# Charged defects in a crystal and ions in a salt solution

Dissolve a weighed amount of CaCl₂ in water. Each ion gathers a cloud of opposite charge, which lowers its chemical potential, but the concentration stays as prepared. Now take a model crystal with 2+ donors and 1− acceptors in thermal equilibrium. The same cloud forms, but here a lower chemical potential creates more defects. The figure follows the calculated donor density $c_D$, relative to its value $c_0$ without interactions, as Debye–Hückel theory is built up.

**One ion.** The orange curve lowers the donor's energy in proportion to its charge squared, $2^2=4$. Its height is the inverse of a single-ion activity coefficient.

**Neutrality.** Donors cannot form without acceptors, so the Fermi level $E_F$ shifts and the factor 4 becomes $2\times1$, as in the mean activity coefficient of the salt. Halving the exponent means taking a square root: compare orange and green at 1400 K.

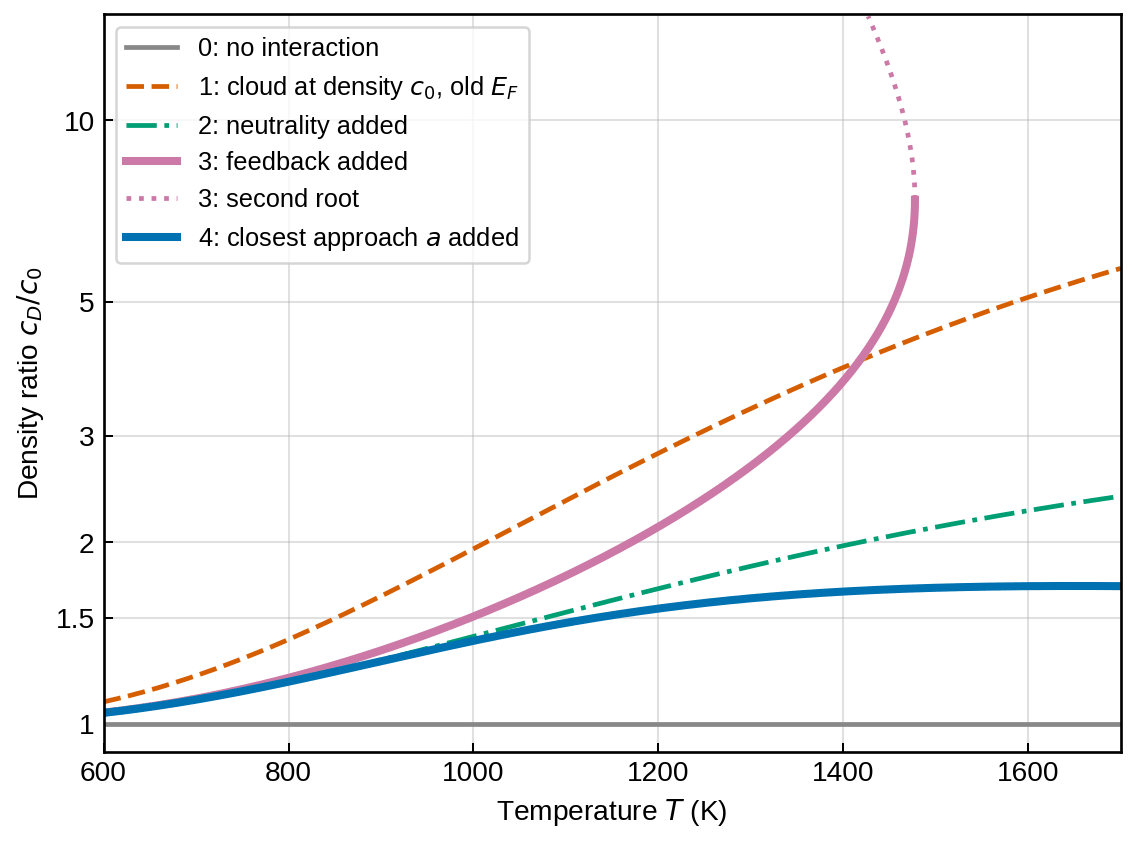

**Feedback.** Here the weighed solution drops out of the comparison; one in contact with undissolved salt is closer. New defects make the cloud denser. Let $u$ be the net lowering per defect, divided by $kT$. For point charges at fixed temperature, $u\propto\sqrt{c_D}$, so

$$\frac{du}{d\ln c_D}=\frac{u}{2}.$$

At $u=2$, the extra lowering fully pays for a small further increase in density. In equilibrium $\ln(c_D/c_0)=u$. Find the height at which the pink curve turns vertical; its natural logarithm is this 2. On the dotted branch above, the feedback overpays, and the state is unstable.

**Ion size.** The solution chemist's next correction carries over: with a closest approach $a$, the lowering is divided by $1+\kappa a$, where $1/\kappa$ is the Debye length. For $a=0.5$ nm, the blue curve passes the pink turning temperature without a fold. At the turn, the point-charge Debye length is only 0.28 nm, shorter than $a$, so the fold marks the failure of the limiting law and is no evidence for a phase transition. On the right, blue even runs below green: ion size removes more of the enhancement than feedback adds.